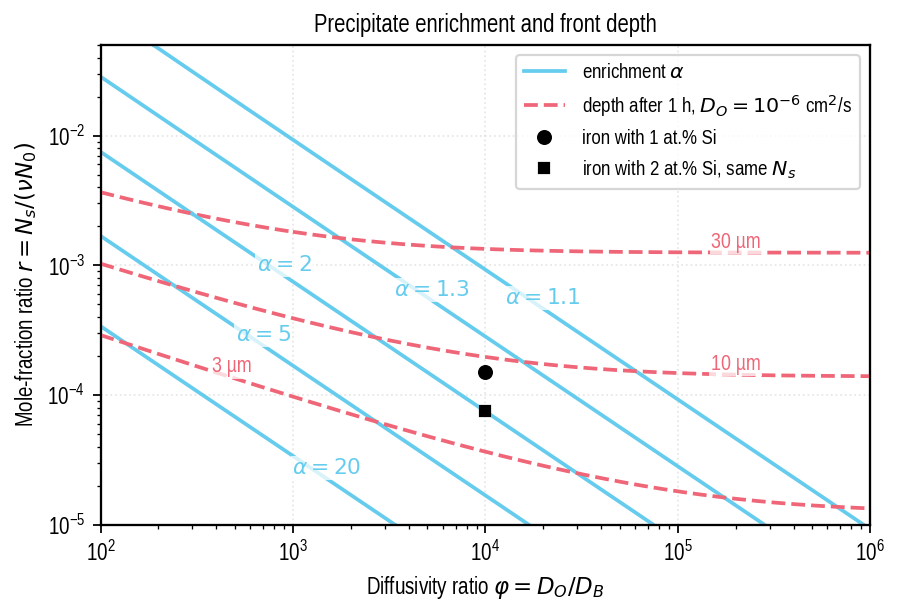

When a dilute alloy is internally oxidized, oxygen diffuses in from the surface while the solute B diffuses out to meet it. The precipitates left behind the front therefore hold $\alpha N_0$ of solute, more than the original mole fraction $N_0$. The map shows $\alpha$ from Wagner's diffusion model, in which the oxide $\mathrm{BO}_\nu$ is very stable and does not obstruct the oxygen. $N_s$ is the oxygen mole fraction at the surface; $D_O$ and $D_B$ are the diffusivities of oxygen and solute.

Follow the solid line through the square down to the lower edge. It starts from $r\varphi = 7.5\times10^{-5}\times10^{4} = 0.75$ and leaves the frame near $\varphi = 7.5\times10^{4}$, where $r = 10^{-5}$: the product is again 0.75. The other solid lines run parallel to it, each with its own product. Enrichment is thus governed by one number,

$$q = r\varphi = \frac{N_s D_O}{\nu N_0 D_B},$$

the oxygen supply measured against the solute supply. When $q$ is small, the front advances only a short way compared with the distance solute diffuses in the same time, so solute from well beyond the oxidized zone can reach it. The rule holds while the front depth $\xi$ is much smaller than $2\sqrt{D_O t}$, which is 1200 µm for the dashed curves.

The markers, placed with rough values for iron near 1123 K and silica as the oxide, show what the rule implies. Doubling the silicon takes the circle to the square. Halving $N_s$ in the 1 at.% alloy would lead to the same square, with the same $\alpha$ and the same depth, although the precipitates would then hold half as much silicon per unit of alloy.

Depth follows from the oxygen needed to oxidize the enriched zone:

$$\xi \simeq \sqrt{\frac{2rD_Ot}{\alpha}}.$$

Along a solid line $\alpha$ is fixed, so $\xi\propto\sqrt r$. Going from the 3 µm to the 10 µm curve should raise $r$ by $(10/3)^2\approx 11$; check this at the two crossings on the square's line.

**A new case.** Suppose a solute forms $\mathrm{B_2O_3}$, so that $\nu = 1.5$, with $N_0 = 0.02$, $N_s = 3\times10^{-6}$, $D_O = 10^{-6}\ \mathrm{cm^2/s}$ and $\varphi = 3\times10^{4}$. The anneal lasts four hours. What are the enrichment and the depth?

Here $r = 3\times10^{-6}/(1.5\times0.02) = 10^{-4}$ and $q = 3$. Place the point on the map: it falls almost on one of the solid lines, whose label gives $\alpha$. With that value the depth formula gives a little over 7 µm after one hour, in keeping with the point's position between two dashed curves. Four hours double the depth to about 15 µm. The enrichment stays as read, because time does not enter $q$: both supplies slow down together as $1/\sqrt t$.